Maximum saturation of a hyperfine-split radical: margin comments on an inverse problem

The statement

If one of N equal hyperfine lines of a dissolved radical is fully saturated and the radical's nucleus does not flip, the saturation factor of the electron spins as a whole is

s_max = 1 − (N − 1)/(N + ω_ex T₁ₑ),   (1)

where ω_ex is the Heisenberg exchange rate and T₁ₑ the longitudinal relaxation time of the electron. For two lines and a nuclear flip rate w_n,

s_max = 1 − 1/(2 + ω_ex T₁ₑ + 2w_n T₁ₑ).   (2)

The comments below derive both formulas and then read (2) backwards, from data to parameters.

The readings

The sample is a model of a nitroxide such as ¹⁵N-TEMPONE in water: a radical with electron spin 1/2 and one nuclear spin 1/2, hence two lines, at a working concentration c* = 10 mM. The readings are made for the exercise, and everything inferred from them belongs to the model. Errors, written Δ, are independent standard deviations and are propagated to first order.

(a) With line 1 driven steadily, the fractional loss of polarisation on line 2 is divided by that on line 1. This ratio r is read at five concentrations c, each time with Δr = 0.01.

c (mM) | r
0.5 | 0.25
1 | 0.32
2 | 0.44
5 | 0.65
10 | 0.77

(b) After the drive is switched off, the summed polarisation of the two lines recovers with a time constant of 300 ± 15 ns.

(c) At c*, the water-proton signal divided by its thermal value is E_a = −58 at the microwave power P_a = 0.20 W and E_b = −137 at P_b = 2.00 W. Each value of 1 − E has a relative error of 2 %.

(d) The longitudinal relaxation time of the protons is T₁ₙ = 0.45 s at c* and T₁₀ = 2.80 s without radical, each with a relative error of 2 %.

The ratio of gyromagnetic ratios Γ = |γ_e|/γ_p is an assumed parameter, Γ = 660, taken without error. Wanted are the exchange rate constant, w_n, s_max at c* and the Overhauser coupling factor, with their errors.

1. Beside "equal lines"

Each line holds the fraction 1/N of the radicals and has the same thermal polarisation p₀ and the same T₁ₑ. The lines are taken as resolved and are described by their populations. The microwaves flip electron spins of line 1 at a rate W in each direction, proportional to the power P, and leave the other lines alone. A nuclear flip leaves the electron spin unchanged, and joint flips of the electron and the radical's nucleus are excluded. No rate other than W depends on P, and neither T₁ₑ nor w_n depends on c.

With p_k the electron polarisation of line k, its saturation is s_k = 1 − p_k/p₀. The saturation factor s is the mean of the s_k, and s_max is its limit for W → ∞.

2. Beside "exchange rate": a pair process with a linear equation

Each radical swaps its electron spin state with a randomly drawn partner at the rate ω_ex = k_ex c, and both nuclei keep their states. The fractions of all radicals that lie on line k with spin up or down are n_k± = (1 ± p_k)/(2N). A partner is up or down with probability n± = (1 ± p)/2, where p is the mean of the p_k. Gain minus loss gives

dn_k⁺/dt = ω_ex (n_k⁻ n⁺ − n_k⁺ n⁻) = ω_ex (p − p_k)/(2N).

The products p_k p have cancelled, so

dp_k/dt = −ω_ex (p_k − p).   (3)

This fixes the convention: ω_ex counts swaps with all partners, including those on the same line and those with the same spin. The rate of swaps with one specified line is ω_ex/N.

3. Beside the 2 in front of w_n

For two lines, let the nucleus pass from either orientation to the other at the rate w_n. The radical changes line and takes its electron polarisation along, which adds −w_n(p₁ − p₂) to dp₁/dt and the opposite to dp₂/dt. Since p₁ − p₂ = 2(p₁ − p), this term has the form of (3) with 2w_n in place of ω_ex. One dimensionless number therefore covers both cases:

x = ω_ex T₁ₑ for N lines without flips,
x = (ω_ex + 2w_n) T₁ₑ for two lines with flips.

Relaxation adds −(p_k − p₀)/T₁ₑ to dp_k/dt. The drive adds −2Wp₁ to dp₁/dt, because each flip changes a population difference by two. In terms of the saturations,

T₁ₑ ds_k/dt = −s_k − x(s_k − s) + Q_k,   (4)

with Q₁ = y(1 − s₁), y = 2WT₁ₑ, and Q_k = 0 for the other lines.

4. Beside "fully saturated"

In the steady state, (4) gives s_k = xs/(1 + x) for every undriven line. Inserting this in Ns = s₁ + (N − 1)s_k yields

s = s₁ (1 + x)/(N + x),   s_k/s₁ = x/(N + x).   (5)

As y → ∞, s₁ → 1, so s_max = (1 + x)/(N + x) = 1 − (N − 1)/(N + x). With the two meanings of x, this is (1) and (2). For N > 1 the slope (N − 1)/(N + x)² is positive, and s_max rises from 1/N at x = 0 towards 1 as x → ∞.

Summing (4) over the lines removes the transfer terms and leaves Ns = y(1 − s₁) in the steady state. With s₁ = s/s_max,

s = s_max y/(y + N s_max).   (6)

The approach to s_max is a hyperbola in the power, so two powers suffice to extrapolate it. The ratio in (5) contains no y, so reading (a) needs neither full saturation nor a calibrated microwave field. For two lines,

r = x/(2 + x),   x = 2r/(1 − r),   s_max = (1 + r)/2.   (7)

5. Beside "T₁ₑ": which recovery time?

With the drive off and N = 2, the sum and the difference of the equations (4) separate. The sum s₁ + s₂ decays with the time constant T₁ₑ, and the difference s₁ − s₂ with T₁ₑ/(1 + x). A single line contains both exponentials. Reading (b) refers to the sum and is therefore T₁ₑ itself.

6. Separating exchange from nuclear flips

At one concentration, r fixes x but not its two parts. Their concentration dependence separates them:

x = A + Bc,   A = 2w_n T₁ₑ,   B = k_ex T₁ₑ.

Differentiating (7) gives the error of each converted reading,

Δx = 2Δr/(1 − r)² = (2 + x)² Δr/2.   (8)

Equal errors in r thus become unequal errors in x. Take the weights g_i = 1/(Δx_i)², evaluated at the readings and then held fixed, and minimise χ² = Σ g_i (x_i − A − Bc_i)². Define

M₀ = Σ g_i,   M₁ = Σ g_i c_i,   M₂ = Σ g_i c_i²,
Y₀ = Σ g_i x_i,   Y₁ = Σ g_i c_i x_i,   D = M₀M₂ − M₁².

The conditions for the minimum are M₀A + M₁B = Y₀ and M₁A + M₂B = Y₁, with the solution

A = (M₂Y₀ − M₁Y₁)/D = 0.321,
B = (M₀Y₁ − M₁Y₀)/D = 0.646 mM⁻¹.

c (mM) | x | Δx | (x − A − Bc)/Δx
0.5 | 0.667 | 0.036 | 0.65
1 | 0.941 | 0.043 | -0.59
2 | 1.571 | 0.064 | -0.65
5 | 3.71 | 0.16 | 1.00
10 | 6.70 | 0.38 | -0.22

The minimum χ² = 2.24 lies below its expected value of 3 (five readings less two parameters), so the readings are consistent with the straight line. With T₁ₑ from (b),

k_ex = B/T₁ₑ = 2.15 × 10⁶ mM⁻¹ s⁻¹,
w_n = A/(2T₁ₑ) = 5.3 × 10⁵ s⁻¹.

At c* the exchange rate is ω_ex = 2.15 × 10⁷ s⁻¹.

7. How the errors reach the rates

Small changes δx_i of the data shift the solution by

δA = Σ g_i (M₂ − M₁c_i) δx_i/D,   δB = Σ g_i (M₀c_i − M₁) δx_i/D.

The δx_i are independent with variances 1/g_i. Squaring or multiplying these sums and averaging gives

(ΔA)² = M₂/D,   (ΔB)² = M₀/D,   cov(A, B) = −M₁/D.   (9)

Hence ΔA = 0.036 and ΔB = 0.025 mM⁻¹, with a correlation coefficient of -0.72. Reading (b) is independent of the fit, so its relative error adds in quadrature to ΔB/B and to ΔA/A. The relative errors are 6.3 % for k_ex and 12 % for w_n.

Exchange and flips contribute equally to x at the concentration c₀ = A/B = 2w_n/k_ex, from which T₁ₑ cancels. Its error involves the covariance:

(Δc₀/c₀)² = (ΔA/A)² + (ΔB/B)² − 2 cov(A, B)/(AB).

The result is c₀ = 0.50 ± 0.07 mM. Ascribing all of x to exchange would overestimate k_ex by the factor 1 + c₀/c, which is 1.05 at c* and 1.99 at 0.5 mM.

8. How the errors reach s_max

At c* the fitted line gives x* = A + Bc* = 6.78. By (9),

(Δx*)² = (M₂ − 2c*M₁ + c*²M₀)/D,

so Δx* = 0.22. Equation (2) then gives

s_max = 1 − 1/(2 + x*) = 0.886,   Δs_max = Δx*/(2 + x*)² = 0.003.

Reading (b) has not entered, so an error in T₁ₑ moves the two rates and leaves s_max unchanged.

At which concentrations do the nuclear flips matter for s_max? The figure shows (2) against c for the fitted A = 0.321 and B = 0.646 mM⁻¹, together with the five readings converted by (7) and the curve for exchange alone at the same B. On dilution below c₀ the flips make s_max level off at 1 − 1/(2 + A) = 0.57, where exchange alone would let it fall to 1/2, while well above c₀ the two curves merge and rise towards 1.

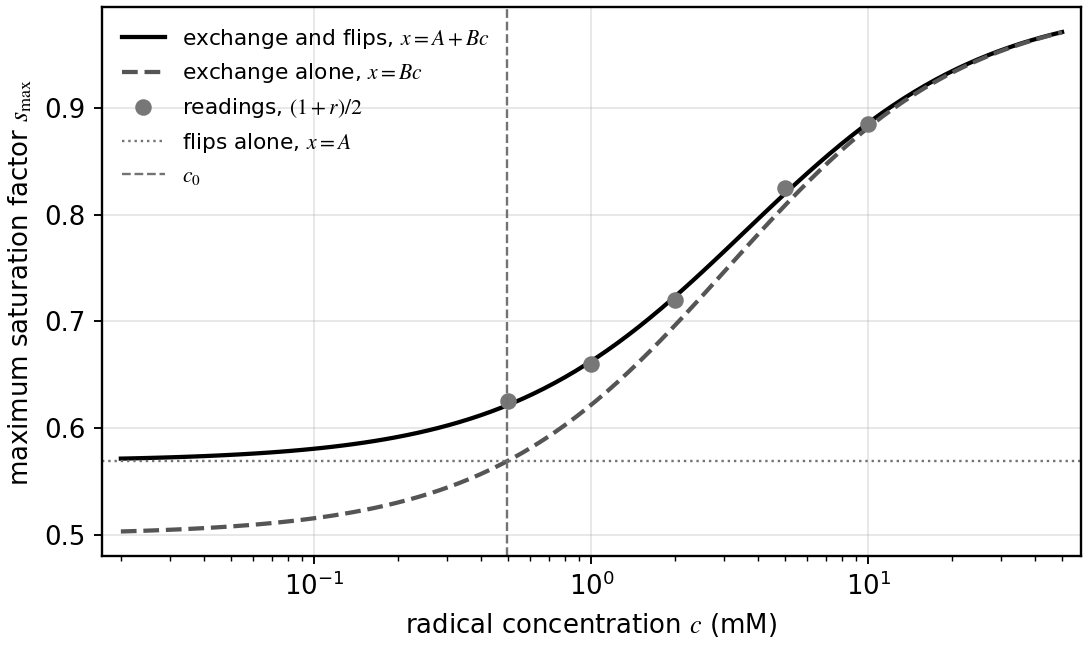

The single reading at c* gives, by (7), s_max = 0.885 ± 0.005. The fit has the smaller error, at the price of the premise that x is linear in c. For a single reading, the factor (2 + x)² that magnifies the error in (8) is divided out again in Δs_max, which equals Δr/2 at every concentration. The relative error of x behaves differently: Δx/x = (2 + x)² Δr/(2x) has its minimum, 4Δr, at x = 2 and grows without bound as x → ∞. Strong exchange thus leaves s_max well determined while x becomes poorly determined. In this model x = 2 is reached at 2.6 mM.

9. Beside "saturation factor": why the mean over the lines?

Let I and S be the mean z components of the proton and electron spins, with thermal values I₀ and S₀. The protons are taken to meet radicals of all lines alike, with rates that do not depend on the line, and not to act back on the electrons. They then respond to S = S₀(1 − s) through the Solomon equation

dI/dt = −(ρ + 1/T₁₀)(I − I₀) − σ(S − S₀),

where ρ is the proton relaxation rate due to the radicals, σ is the cross-relaxation rate, and ρ + 1/T₁₀ = 1/T₁ₙ. In the high-temperature limit, with γ_e < 0 < γ_p, one has S₀/I₀ = −Γ. The steady state E = I/I₀ obeys

u ≡ 1 − E = ξ f Γ s,

with the coupling factor ξ = σ/ρ and the leakage factor f = ρT₁ₙ = 1 − T₁ₙ/T₁₀ = 0.839.

Since y is proportional to P, (6) turns this into

u = u_∞ P/(P + P_h),   u_∞ = ξ f Γ s_max,   (10)

where P_h is the power at which s = s_max/2. Thus P/u = (P + P_h)/u_∞ is linear in P, and the two readings (c) give

u_∞ = (P_b − P_a)/(P_b/u_b − P_a/u_a) = 162,   (11)

P_h = P_a(u_∞/u_a − 1) = 0.35 W.

The coupling factor follows as ξ = u_∞/(f Γ s_max) = 0.330.

10. How the errors reach the coupling factor

Take the logarithmic differential of (11) and use P/u = (P + P_h)/u_∞:

δu_∞/u_∞ = L_b δu_b/u_b − L_a δu_a/u_a,

L_a = (P_a + P_h)/(P_b − P_a) = 0.31,   L_b = (P_b + P_h)/(P_b − P_a) = 1.31.

Independent errors of equal relative size are multiplied by √(L_a² + L_b²), which gives Δu_∞/u_∞ = 2.7 %. Because L_b − L_a = 1, a relative error common to both values of u would pass into u_∞ unchanged.

For the leakage factor,

δf/f = −[(1 − f)/f] (δT₁ₙ/T₁ₙ − δT₁₀/T₁₀),

so Δf/f = 0.54 %. Comment 8 gives Δs_max/s_max = 0.33 %. The three quantities come from separate readings, and therefore

(Δξ/ξ)² = (Δu_∞/u_∞)² + (Δf/f)² + (Δs_max/s_max)².

The result is ξ = 0.330 ± 0.009. The enhancement readings supply most of the variance, 95 %.

Without reading (a), equation (10) fixes the product ξ s_max = 0.293, and the range 1/2 ≤ s_max < 1 leaves ξ anywhere between 0.293 and 0.585. Setting s_max = 1 at c* would underestimate ξ by the fraction 1/(2 + x*) = 11 %, which is 4.1 times the standard deviation obtained with all the readings.